\section*{The Vineyard rate: which frequencies belong at the saddle?}

A Cu interstitial in GaAs sits in a potential well and hops when thermal motion carries it over a saddle. The task is to find the rate $\Gamma$ of hops through one given saddle.

\textbf{Premises.} There are $N$ mobile atoms in a host that fixes their position and orientation, so all $3N$ normal frequencies at the minimum are positive. The motion is classical, and the energy is harmonic around the minimum and around the saddle. The well is in thermal equilibrium, and each outward crossing of the saddle surface counts as one hop.

\textbf{Conventions.} Displacements are mass-weighted: each Cartesian displacement is multiplied by the square root of its atom's mass. The momenta are then $p_i=\dot q_i$. Ordinary frequencies are $\nu=\omega/2\pi$. Near the minimum the potential energy is
\begin{equation}
V=\frac12\sum_{i=1}^{3N}\omega_i^2q_i^2 ,
\label{min}
\end{equation}
and near the saddle, at height $E_m$, it is
\begin{equation}
V=E_m+\frac12\sum_{j=1}^{3N-1}\omega_j'^2r_j^2-\frac12\omega_\ddagger^2s^2 .
\label{saddle}
\end{equation}
The coordinate $s$ runs along the unstable direction. Its frequency is imaginary, $i\nu_\ddagger$, with $\nu_\ddagger=\omega_\ddagger/2\pi>0$. The coordinates $(r_j,s)$ follow from the $q_i$ by a rotation and a shift, so volume elements are unchanged.

\textbf{Model for the numbers.} One Cu atom moves in a rigid GaAs host, so $N=1$. The temperature is 800 K. The following parameters are assumed: a barrier $E_m$ of 0.5 eV, three equal frequencies $\nu_0$ of 3 ps$^{-1}$ at the minimum, two equal real frequencies $\nu_t$ of 4 ps$^{-1}$ at the saddle, and $\nu_\ddagger$ of 2 ps$^{-1}$. The numerical results belong to this model.

\section*{A wrong attempt}

\textbf{The argument in this section is wrong, and so is its answer.} Read it with one question in mind: where does time enter?

The attempt takes the rate to be the thermal weight of the saddle region divided by that of the well. The momentum integrals cancel. Each stable mode contributes a Gaussian integral,
\begin{equation}
\int_{-\infty}^{\infty}e^{-\omega^2q^2/2k_BT}\,dq=\frac{\sqrt{2\pi k_BT}}{\omega}.
\label{gauss}
\end{equation}
The attempt uses the same formula for the unstable mode:
\begin{equation}
\int_{-\infty}^{\infty}ds\,(\ldots)=\frac{\sqrt{2\pi k_BT}}{\omega_\ddagger}
\qquad\mathrm{(wrong)}.
\label{fault}
\end{equation}
With $3N$ Gaussians above and $3N$ below, the factors $\sqrt{2\pi k_BT}$ and $2\pi$ cancel, which leaves
\begin{equation}
\Gamma_{\mathrm{wrong}}=
\frac{\prod_{i=1}^{3N}\nu_i}{\nu_\ddagger\prod_{j=1}^{3N-1}\nu_j'}\,
e^{-E_m/k_BT}
\qquad\mathrm{(wrong)}.
\label{wrong}
\end{equation}
For the model this gives 5.98 × 10⁻⁴, which the attempt reports as 5.98 × 10⁻⁴ hops per second.

\section*{The symptom}

\textbf{Predict:} what unit does the right-hand side of (\ref{wrong}) have?

It has none. There are $3N$ frequencies above and $3N$ below, so the result is a pure number. The words ``per second'' were added by hand, and ``per picosecond'' would have had the same justification.

A second test needs no units. Make every moving mass four times as large and keep the potential. \textbf{Predict:} what happens to the hop rate?

If $x(t)$ solves Newton's equations for the old masses, $x(t/2)$ solves them for the new ones. Each path is followed at half speed. Its kinetic energy at each point is unchanged, and so is its Boltzmann weight. The rate must therefore halve. All frequencies halve too, but (\ref{wrong}) keeps its value. A correct formula needs one more frequency in the numerator than in the denominator.

\section*{The faulty line}

The fault is (\ref{fault}). By (\ref{saddle}), the Boltzmann factor along $s$ is $e^{+\omega_\ddagger^2s^2/2k_BT}$. It is at least 1 everywhere, so its integral over all $s$ diverges. The attempt reversed the sign of the curvature to obtain a finite value. Keeping the factor $i$ in the frequency does not help, since the ``rate'' would then be imaginary.

\textbf{Predict:} if the atom is not to be counted as \emph{staying} near $s=0$, what should be counted instead?

\section*{The mended derivation}

Count crossings. During a short time $dt$, a state with $p_s>0$ crosses the surface $s=0$ if it starts within a distance $p_s\,dt$ before it. The integral over $s$ is thus replaced by the factor $p_s\,dt$, and division by $dt$ gives a rate. The rate is a product of a momentum part and a position part.

\textbf{Step 1: momentum.} All momenta except $p_s$ cancel between saddle and well. What remains is
\begin{equation}
\frac{\int_0^\infty p_s\,e^{-p_s^2/2k_BT}\,dp_s}
{\int_{-\infty}^{\infty}e^{-p_s^2/2k_BT}\,dp_s}
=\frac{k_BT}{\sqrt{2\pi k_BT}}
=\sqrt{\frac{k_BT}{2\pi}} .
\label{flux}
\end{equation}

\textbf{Step 2: position.} Before reading on, count the Gaussian integrals on the surface $s=0$.

There are $3N-1$, one for each $r_j$, against $3N$ in the well. By (\ref{gauss}), the ratio is
\begin{equation}
\frac{e^{-E_m/k_BT}\prod_{j=1}^{3N-1}\sqrt{2\pi k_BT}/\omega_j'}
{\prod_{i=1}^{3N}\sqrt{2\pi k_BT}/\omega_i}
=\frac{1}{\sqrt{2\pi k_BT}}\,
\frac{\prod_{i=1}^{3N}\omega_i}{\prod_{j=1}^{3N-1}\omega_j'}\,
e^{-E_m/k_BT}.
\label{position}
\end{equation}

\textbf{Step 3: multiply.} \textbf{Predict:} does a power of $T$ survive in front of the exponential?

It does not. The factor $\sqrt{k_BT}$ in (\ref{flux}) cancels the one in (\ref{position}) and leaves $1/2\pi$:
\begin{equation}
\Gamma=\frac{1}{2\pi}\,
\frac{\prod_{i=1}^{3N}\omega_i}{\prod_{j=1}^{3N-1}\omega_j'}\,
e^{-E_m/k_BT}.
\label{angular}
\end{equation}
Inserting $\omega=2\pi\nu$ gives $3N$ factors of $2\pi$ above and $3N-1$ below. The one left over cancels the prefactor:
\begin{equation}
\Gamma=
\frac{\prod_{i=1}^{3N}\nu_i}{\prod_{j=1}^{3N-1}\nu_j'}\,
e^{-E_m/k_BT}.
\label{vineyard}
\end{equation}
This is the Vineyard rate. It has the unit of a frequency, and it halves when all moving masses are made four times as large. The curvature along $s$ has dropped out, because the crossing count evaluates the energy on the surface $s=0$.

\section*{The size of the error}

For the Cu model, (\ref{vineyard}) becomes
\begin{equation}
\Gamma=\frac{\nu_0^3}{\nu_t^2}\,e^{-E_m/k_BT}.
\label{model}
\end{equation}
The prefactor is 1.69 ps$^{-1}$ and the exponential is 7.08 × 10⁻⁴. The rate through this saddle is 1.20 × 10⁹ s$^{-1}$.

\textbf{Predict:} by what factor did the attempt miss?

Dividing (\ref{vineyard}) by (\ref{wrong}) gives
\begin{equation}
\frac{\Gamma}{\Gamma_{\mathrm{wrong}}}=\nu_\ddagger .
\label{error}
\end{equation}
The right-hand side carries a unit, so the size of the error depends on the unit attached to the wrong answer:

\begin{itemize}
\item Read as hops per second, the wrong answer is too small by a factor of 2.00 × 10¹².
\item Read as hops per picosecond, it is too small by a factor of 2.
\end{itemize}

If this saddle is the one open exit and hops occur at the constant rate $\Gamma$, the mean waiting time is $1/\Gamma$, which is 0.837 ns. The attempt, read per second, gives 1670 s.

\textbf{A last prediction:} would a plot of $\ln\Gamma$ against $1/T$ reveal the slip through its slope?

It would not. The frequencies in the harmonic model do not depend on $T$, so (\ref{wrong}) and (\ref{vineyard}) both have the slope $-E_m/k_B$. The slip shifts the intercept and leaves the slope intact. Counting frequencies exposes it at once: $3N$ above, $3N-1$ below.

The last prediction, that the slip leaves the slope intact, is plotted here for the Cu model, with the rate on a logarithmic scale against $1/T$ and with $E_m$ = 0.5 eV, $\nu_0$ = 3 ps$^{-1}$, $\nu_t$ = 4 ps$^{-1}$ and $\nu_\ddagger$ = 2 ps$^{-1}$ held fixed. The two lines are parallel: read as hops per picosecond, the wrong answer lies below $\Gamma$ by the same factor of 2 at every temperature.

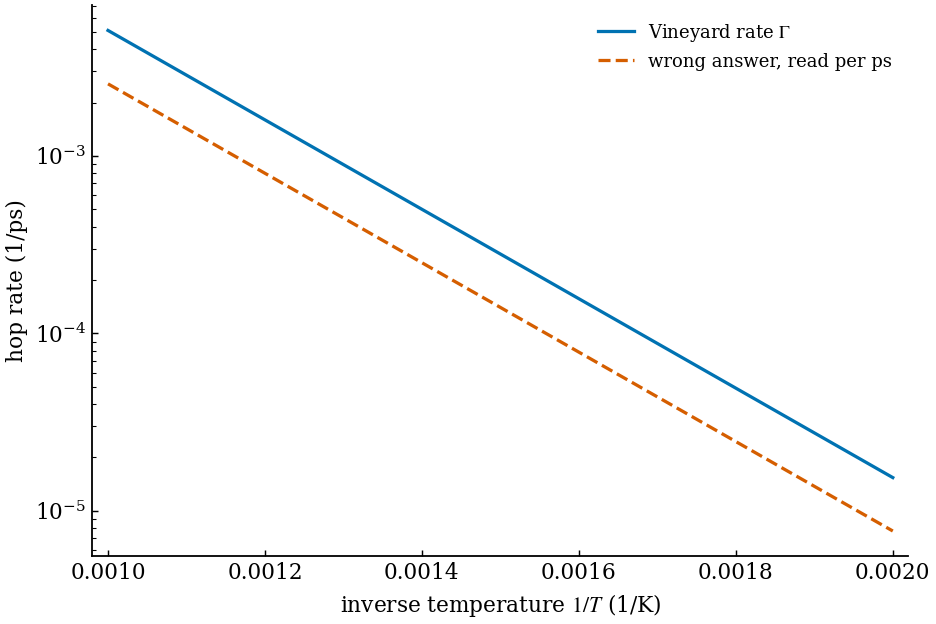

